\section*{Intrinsic orbital Hall conductivity of a $p$-orbital doublet}

\paragraph{What is assumed.}
Independent electrons of charge $-e$, with $e>0$, move in a plane at zero temperature. Each lattice site carries a $p_x$ and a $p_y$ orbital, and the Pauli matrices $\tau_x,\tau_y,\tau_z$ act on this pair, taken in that order. There is no spin--orbit coupling, so the two spin directions are identical copies; conductivities are given for one spin direction. With $\mathbf k=k(\cos\phi,\sin\phi)$ measured from $\Gamma$, and energy measured from the doublet at $\Gamma$, the Hamiltonian is
\begin{equation}\label{eq:H}
H=Ak^2+b\left[(k_x^2-k_y^2)\,\tau_z+2k_xk_y\,\tau_x\right],\qquad
A=\frac{\hbar^2}{2m},\qquad \beta=\frac bA=\frac{2mb}{\hbar^2}.
\end{equation}
The mass $m$ may have either sign. We require $0<|\beta|<1$, so that both bands curve the same way, and a Fermi energy $\mu$ of the same sign as $m$, so that it cuts both.

The angular momentum is that of the orbitals about their own sites. The operator $-i\hbar(x\partial_y-y\partial_x)$ turns $p_x$ into $i\hbar p_y$ and $p_y$ into $-i\hbar p_x$, so its matrix is $L_z=\hbar\tau_y$. The orbital current and the orbital Hall conductivity $\sigma$ are defined by
\begin{equation}\label{eq:def}
j_i=\tfrac12\{v_i,L_z\},\qquad v_i=\frac1\hbar\frac{\partial H}{\partial k_i},\qquad J_y=\sigma\,\mathcal E ,
\end{equation}
where $J_y$ is the expectation value of $j_y$ per unit area, to first order in a uniform static field $\mathcal E$ along $x$. We write $\int_{\mathbf k}$ for $\int d^2k/(2\pi)^2$.

\paragraph{Why a triangular lattice gives this Hamiltonian.}
Take orthonormal orbitals on a triangular lattice of spacing $\ell$, with nearest neighbours in the directions $\chi_n=n\pi/3$. Let the hopping matrix element be $V_\sigma$ for orbitals along a bond and $V_\pi$ for orbitals across it. The projector on the orbital along a bond is $\frac12(1+\tau_z\cos2\chi_n+\tau_x\sin2\chi_n)$, so the Bloch Hamiltonian is
\begin{equation}
H_{\rm lat}=\sum_{n=0}^{5}\cos\!\big[k\ell\cos(\phi-\chi_n)\big]
\left[\frac{V_\sigma+V_\pi}{2}+\frac{V_\sigma-V_\pi}{2}\big(\tau_z\cos2\chi_n+\tau_x\sin2\chi_n\big)\right].
\end{equation}
To second order in $k\ell$ the first factor is $1-\frac14k^2\ell^2[1+\cos(2\phi-2\chi_n)]$. The sums of $e^{2i\chi_n}$ and of $e^{4i\chi_n}$ over the six bonds vanish, which gives $\sum_n\cos(2\phi-2\chi_n)\,e^{2i\chi_n}=3e^{2i\phi}$. After the constant $3(V_\sigma+V_\pi)$ is removed, the expansion is \eqref{eq:H} with
\begin{equation}\label{eq:lat}
A=-\tfrac34(V_\sigma+V_\pi)\ell^2,\qquad b=-\tfrac38(V_\sigma-V_\pi)\ell^2,\qquad
\beta=\frac{V_\sigma-V_\pi}{2(V_\sigma+V_\pi)} .
\end{equation}
Everything below is derived for this quadratic Hamiltonian.

\paragraph{The eigenstates carry no angular momentum.}
Introduce two orthogonal unit vectors in the space of the Pauli matrices,
\begin{equation}
\mathbf n=(\sin2\phi,\,0,\,\cos2\phi),\qquad \mathbf t=(\cos2\phi,\,0,\,-\sin2\phi),\qquad \partial_\phi\mathbf n=2\mathbf t ,
\end{equation}
and write $\tau_n=\mathbf n\cdot\boldsymbol\tau$, $\tau_t=\mathbf t\cdot\boldsymbol\tau$. The matrices $\tau_n,\tau_t,\tau_y$ anticommute with one another and obey
\begin{equation}\label{eq:alg}
\tau_n\tau_t=i\tau_y,\qquad [\tau_n,\tau_t]=2i\tau_y,\qquad [\tau_n,\tau_y]=-2i\tau_t .
\end{equation}
Then $H=Ak^2+bk^2\tau_n$. The eigenvalue $\lambda=+1$ of $\tau_n$ belongs to the orbital $(\cos\phi,\sin\phi)$ along $\mathbf k$, and $\lambda=-1$ to the orbital $(-\sin\phi,\cos\phi)$ across it. The energies and Fermi radii are
\begin{equation}
E_\lambda=Ac_\lambda k^2,\qquad k_\lambda=\sqrt{\frac{\mu}{Ac_\lambda}},\qquad c_\lambda=1+\lambda\beta .
\end{equation}
The Fermi energy drops out of the ratio of the radii:
\begin{equation}\label{eq:ratio}
\Lambda\equiv\ln\frac{k_-}{k_+}=\frac12\ln\frac{1+\beta}{1-\beta}=\operatorname{artanh}\beta .
\end{equation}
Both eigenvectors are real, while $\tau_y$ is antisymmetric. Hence $\langle L_z\rangle=0$ in each of them.

\paragraph{What the anticommutator leaves.}
Differentiating $H$ gives
\begin{equation}\label{eq:v}
\hbar v_i=2Ak_i+2bk_i\,\tau_n+2bk^2\frac{\partial\phi}{\partial k_i}\,\tau_t,\qquad
\frac{\partial\phi}{\partial k_x}=-\frac{\sin\phi}{k},\qquad
\frac{\partial\phi}{\partial k_y}=\frac{\cos\phi}{k}.
\end{equation}
The last two terms of the velocity anticommute with $\tau_y$, so
\begin{equation}\label{eq:j}
j_i=2Ak_i\,\tau_y .
\end{equation}
This operator has no diagonal elements between the band states. Changing their occupations therefore produces no orbital current; the field has to mix the bands. By \eqref{eq:alg}, $(i/\hbar)[H,L_z]=2bk^2\tau_t$, so $L_z$ is not conserved, and the choice of current in \eqref{eq:def} is one of the premises of the result.

\paragraph{How the field mixes the bands.}
In the clean system the field moves the wave vector at the rate $\dot k_x=-e\mathcal E/\hbar$, and the density matrix obeys
\begin{equation}
\partial_t\rho+\frac i\hbar[H,\rho]-\frac{e\mathcal E}{\hbar}\frac{\partial\rho}{\partial k_x}=0 .
\end{equation}
In equilibrium $\rho_0=\frac12(f_++f_-)+\frac12(f_+-f_-)\tau_n$, where $f_\lambda$ is the occupation of band $\lambda$. Switch the field on as $e^{\eta t}$, with $\eta\to0^+$ at the end. The first-order change satisfies
\begin{equation}
\hbar\eta\,\delta\rho+i[H,\delta\rho]=e\mathcal E\,\frac{\partial\rho_0}{\partial k_x}.
\end{equation}
The derivatives of $f_\lambda$ multiply $1$ and $\tau_n$, which commute with $H$. These terms displace the Fermi circles, and their trace with \eqref{eq:j} is zero. The remaining source comes from the turning of $\mathbf n$ and equals $e\mathcal E(f_+-f_-)(\partial\phi/\partial k_x)\tau_t$. Write the corresponding part of $\delta\rho$ as $\frac12(s\tau_y+r\tau_t)$. With \eqref{eq:alg}, the coefficients of $\tau_y$ and $\tau_t$ give
\begin{equation}
\tfrac12\hbar\eta\,s-bk^2r=0,\qquad
\tfrac12\hbar\eta\,r+bk^2s=-e\mathcal E\,(f_+-f_-)\frac{\sin\phi}{k}.
\end{equation}
The source is confined to the ring between the two Fermi circles, where $f_+\ne f_-$. The degeneracy at $k=0$ lies outside this ring, and within it the splitting $2|b|k^2$ has a positive lower bound. The limit $\eta\to0$ can thus be taken under the $\mathbf k$ integral. It gives $r=0$ and
\begin{equation}\label{eq:s}
s=-e\mathcal E\,(f_+-f_-)\frac{\sin\phi}{bk^3}.
\end{equation}
The induced angular momentum at $\mathbf k$ is $\hbar s$. It is odd in $k_y$, so it sums to zero, while its product with $k_y$ does not. Since \eqref{eq:v} contains no $\tau_y$, this part of $\delta\rho$ carries no charge current.

\paragraph{Where the inverse hyperbolic tangent comes from.}
Equations \eqref{eq:j} and \eqref{eq:s} give
\begin{equation}
\operatorname{Tr}(j_y\,\delta\rho)=2Ak\,s\sin\phi=-\frac{2e\mathcal E}{\beta}\,(f_+-f_-)\frac{\sin^2\phi}{k^2}.
\end{equation}
The angular integral of $\sin^2\phi$ is $\pi$, and therefore
\begin{equation}
\sigma=-\frac{e}{2\pi\beta}\int_0^\infty\frac{dk}{k}\,(f_+-f_-).
\end{equation}
For $m>0$, band $\lambda$ is filled for $k<k_\lambda$, and the integral is $\ln(k_+/k_-)=-\Lambda$. For $m<0$, it is filled for $k>k_\lambda$, and the integral is $+\Lambda$. By \eqref{eq:ratio}, the clean conductivity is
\begin{equation}\label{eq:clean}
\boxed{\;\sigma_0=\operatorname{sgn}(m)\,\frac{e}{2\pi}\,\frac{\operatorname{artanh}\beta}{\beta}\;}
\end{equation}
It is independent of $\mu$ and even in $\beta$, and it has been obtained without spin--orbit coupling. Its magnitude exceeds $e/2\pi$, because $\operatorname{artanh}\beta/\beta=1+\beta^2/3+\dots$ has positive coefficients. It diverges logarithmically as $|\beta|\to1$, where one band flattens and its Fermi radius grows without bound.

The unit is a charge, since the current transports angular momentum: $e/2\pi=(\hbar/e)(e^2/h)$. The current $J_x$ along the field vanishes, as its integrand contains $\sin\phi\cos\phi$. For a field along $y$, the factor $-\sin\phi$ in \eqref{eq:s} becomes $\cos\phi$, so $J_x=-\sigma_0\mathcal E$. The sign in \eqref{eq:clean} thus belongs to the order of directions fixed in \eqref{eq:def}.

\paragraph{What point scalar disorder means.}
Add a Gaussian random potential $U(\mathbf r)$, proportional to the unit matrix in orbital space, with zero mean and $\langle U(\mathbf r)U(\mathbf r')\rangle=W\delta(\mathbf r-\mathbf r')$. It commutes with position, so $v_i$ and $j_i$ are unchanged. We average in the noncrossing approximation, which consists of the self-consistent Born self-energy and the ladder diagrams. The resolvent of \eqref{eq:H} is
\begin{equation}\label{eq:G}
G(z)=\frac{z-Ak^2+bk^2\tau_n}{D(z)},\qquad D(z)=(z-E_+)(z-E_-).
\end{equation}
The self-energy obeys $\Sigma(\epsilon)=W\int_{\mathbf k}G(\epsilon-\Sigma)$, with a circular cutoff in $\mathbf k$ that is removed in convergent integrals. Since $\tau_n$ averages to zero over $\phi$, this equation is solved by a scalar $\Sigma$ independent of $\mathbf k$. The averaged retarded and advanced Green functions are then $G(z)$ and $G(\bar z)$, where $z=\epsilon-\Sigma^R(\epsilon)$ lies in the upper half-plane and the bar denotes complex conjugation. At the Fermi energy $E_F$ we write
\begin{equation}
z_F=E_F-\Sigma^R(E_F)=\mu+i\gamma .
\end{equation}
From here on, $\mu$ is the Fermi energy measured from the shifted band edge, and $\gamma>0$ is the level broadening.

\paragraph{Why the ladder vanishes.}
The ladder replaces $v_x$ by $v_x+X$, where $X$ is the sum of the series
\begin{equation}
X=\sum_{p\ge1}X_p,\qquad X_1=W\!\int_{\mathbf k}G(z_1)\,v_x\,G(z_2),\qquad
X_{p+1}=W\!\int_{\mathbf k}G(z_1)\,X_p\,G(z_2).
\end{equation}
Two premises now act together. Because the disorder is point-like, each rung is the constant $W$ and gives $\mathbf k$ and $-\mathbf k$ equal weight. Because $H(-\mathbf k)=H(\mathbf k)$, the matrix $G$ is even in $\mathbf k$ and $v_x$ is odd. The integrand of $X_1$ is therefore odd, so $X_1=0$. Each later term is linear in the one before it, and hence
\begin{equation}\label{eq:X}
X=0 .
\end{equation}
The argument holds for any pair $z_1,z_2$, so it covers products of two retarded or two advanced functions, mixed products, and their energy derivatives.

\paragraph{What remains when the ladder is gone.}
The self-energy still acts on the conductivity. For independent electrons at zero temperature in an area $S$, the static linear response is given by the Kubo--Bastin formula,
\begin{equation}\label{eq:KB}
\sigma=\frac{e\hbar}{2\pi S}\int_{-\infty}^{E_F}\!d\epsilon\,
\operatorname{Tr}\Big\langle j_y\,\partial_\epsilon G^R\,v_x\,(G^R-G^A)-j_y\,(G^R-G^A)\,v_x\,\partial_\epsilon G^A\Big\rangle ,
\end{equation}
where $G^{R}$ and $G^{A}$ are the Green functions of the disordered system and the brackets denote the average. By \eqref{eq:X}, each term follows from the single function
\begin{equation}
\Pi(z_1,z_2)=\int_{\mathbf k}\operatorname{Tr}\big[j_y\,G(z_1)\,v_x\,G(z_2)\big].
\end{equation}
The parts of $v_x$ along $1$ and $\tau_n$ give no trace with $\tau_y$. For the part along $\tau_t$, equations \eqref{eq:alg} and \eqref{eq:G} give $\operatorname{Tr}[\tau_yG(z_1)\tau_tG(z_2)]=-2ibk^2(z_1-z_2)/[D(z_1)D(z_2)]$. With the prefactors from \eqref{eq:v} and \eqref{eq:j},
\begin{equation}
\operatorname{Tr}\big[j_yG(z_1)v_xG(z_2)\big]=\frac{8iAb^2k^4\sin^2\phi}{\hbar}\,\frac{z_1-z_2}{D(z_1)D(z_2)} .
\end{equation}
Take $m>0$ first and put $x=Ak^2$, so that $\int_{\mathbf k}\sin^2\phi$ becomes $\int dx/(8\pi A)$. Then
\begin{equation}
\Pi=\frac{i\beta^2}{\pi\hbar}(z_1-z_2)K(z_1,z_2),\qquad
K(z_1,z_2)=\int_0^\infty\frac{x^2\,dx}{\prod_\lambda(z_1-c_\lambda x)(z_2-c_\lambda x)} .
\end{equation}
In \eqref{eq:KB} the mixed terms form the total derivative $-d\Pi(z,\bar z)/d\epsilon$, and $\Pi(z,\bar z)$ vanishes at the lower limit. In the other two terms, $d\epsilon\,\partial_\epsilon$ becomes $dz\,\partial_z$ or its conjugate, and the derivative must act on the factor $z_1-z_2$ to leave a nonzero result. Thus
\begin{equation}\label{eq:two}
\sigma=\frac{e\beta^2}{\pi^2}\left[\gamma\,K(z_F,\bar z_F)-\operatorname{Im}\int_{-\infty}^{z_F}K(z,z)\,dz\right].
\end{equation}
Since $K(z,z)$ is analytic in the upper half-plane, the integral is fixed by its end points. The self-energy enters through $\mu$ and $\gamma$, whatever its dependence on energy below the Fermi level.

\paragraph{The two integrals can be done in closed form.}
The partial fraction $2\beta x/\prod_\lambda(z-c_\lambda x)=\sum_\lambda\lambda/(z-c_\lambda x)$ reduces $K$ to four elementary integrals,
\begin{equation}
4\beta^2K(z_1,z_2)=\sum_{\lambda,\lambda'}\lambda\lambda'\,
\frac{\ln(-z_2/c_{\lambda'})-\ln(-z_1/c_\lambda)}{c_{\lambda'}z_1-c_\lambda z_2},
\end{equation}
with principal logarithms. Define $\theta=\pi/2+\arctan(|\mu|/\gamma)$, so that $\ln(-z_F)=\ln|z_F|-i\theta$. For the pair $(z_F,\bar z_F)$, the terms with $\lambda=\lambda'$ are $\theta/(\gamma c_\lambda)$. The other two are $-(\Lambda+i\theta)/(-\beta\mu+i\gamma)$ and its conjugate. Their sum gives
\begin{equation}\label{eq:K1}
2\beta^2\gamma\,K(z_F,\bar z_F)=\frac{\theta}{1-\beta^2}+\frac{\gamma\,(\beta\mu\Lambda-\gamma\theta)}{\beta^2\mu^2+\gamma^2}.
\end{equation}
For $z_1=z_2=z$, the terms with $\lambda=\lambda'$ tend to $-1/(c_\lambda z)$, and each of the others is $\Lambda/(\beta z)$. Hence
\begin{equation}\label{eq:K2}
2\beta^2K(z,z)=-\frac1z\left[\frac1{1-\beta^2}-\frac\Lambda\beta\right],\qquad
\operatorname{Im}\int_{-\infty}^{z_F}\frac{dz}{z}=-\theta .
\end{equation}
When \eqref{eq:K1} and \eqref{eq:K2} are inserted in \eqref{eq:two}, the terms in $\theta/(1-\beta^2)$ cancel.

For $m<0$, keep the cutoff for one more step. At each $\mathbf k$ the integral in \eqref{eq:KB} over the whole energy axis vanishes: the mixed terms are a total derivative, and the contours of the others close in a half-plane without poles. The integral up to $E_F$ is therefore minus the integral from $E_F$ to $+\infty$, in which the cutoff can be removed. With $x=|A|k^2$ one has $\Pi=-(i\beta^2/\pi\hbar)(z_1-z_2)K(-z_1,-z_2)$. The substitution $z\to-\bar z$ then reproduces \eqref{eq:two} with the opposite sign and with $|\mu|$ in place of $\mu$. For both signs of the mass,
\begin{equation}\label{eq:full}
\sigma=\operatorname{sgn}(m)\,\frac{e}{2\pi^2}\left[\theta\,\frac{\Lambda}{\beta}
+\frac{\gamma\,(\beta|\mu|\Lambda-\gamma\theta)}{\beta^2\mu^2+\gamma^2}\right].
\end{equation}

\paragraph{The order of limits matters.}
For $\gamma\to0$ at fixed $\beta$, the angle $\theta$ tends to $\pi$ and the second term of \eqref{eq:full} vanishes. The result is \eqref{eq:clean}, so weak point scalar disorder leaves the clean value in place within the noncrossing approximation. For $\beta\to0$ at fixed $\gamma$, the bracket tends to $\theta-\theta=0$, whereas \eqref{eq:clean} tends to $\operatorname{sgn}(m)\,e/2\pi$. To connect the two, let $\beta$ and $\gamma/|\mu|$ tend to zero at a fixed ratio. Then \eqref{eq:full} becomes
\begin{equation}
\sigma\to\operatorname{sgn}(m)\,\frac{e}{2\pi}\,\frac{\beta^2\mu^2}{\beta^2\mu^2+\gamma^2}.
\end{equation}
In this limit the conductivity is half its clean value when the band splitting at the Fermi level, $2|\beta\mu|$, equals the full level width $2\gamma$.

\paragraph{Numbers for a triangular monolayer.}
Consider a model $p_x,p_y$ monolayer with the assumed parameters $\ell=0.35$~nm, $V_\sigma=1.0$~eV and $V_\pi=-0.1$~eV; the values that follow are those of the model in its quadratic form near $\Gamma$. Equation \eqref{eq:lat} gives $A=-82.7$~meV\,nm$^2$, $b=-50.5$~meV\,nm$^2$ and $\beta=0.611$. The mass is $m=-0.461$ free-electron masses, so the doublet is a band maximum and the carriers are holes.

For an assumed Fermi level $|\mu|=30$~meV below this maximum, the Fermi radii are $k_+=0.475$~nm$^{-1}$ and $k_-=0.966$~nm$^{-1}$, and $\Lambda=0.711$. The clean conductivity \eqref{eq:clean} is
\begin{equation}
\sigma_0=-1.163\;\frac{e}{2\pi}
\end{equation}
for one spin direction, or $-2.326\,e/2\pi$ for both together. With point scalar disorder of assumed broadening $\gamma=5$~meV, the angle is $\theta=2.976$, and \eqref{eq:full} gives $\sigma=-1.094\,e/2\pi$ for one spin direction. This is $94.0$\,\% of the clean value. By \eqref{eq:X}, the whole reduction comes from the self-energy.

The clean conductivity \eqref{eq:clean} is compared in the figure with the disordered result \eqref{eq:full}, both in magnitude and as functions of $|\beta|$, at fixed $|\mu|=30$~meV for $\gamma=5$~meV and two smaller broadenings. As $\beta\to0$ the clean curve tends to $e/2\pi$, whereas each disordered curve falls to zero, passing half of $e/2\pi$ near $|\beta|=\gamma/|\mu|$. The model monolayer, with $\beta=0.611$, lies well above this crossover and therefore keeps most of its clean value.

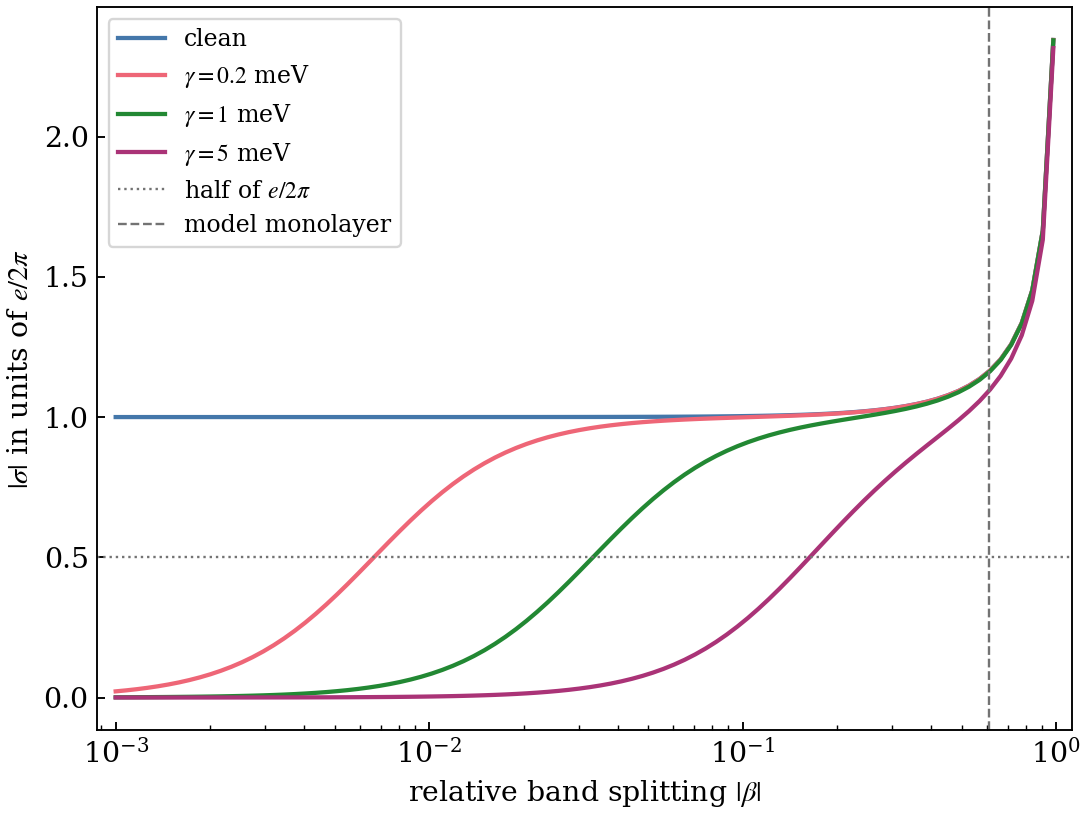

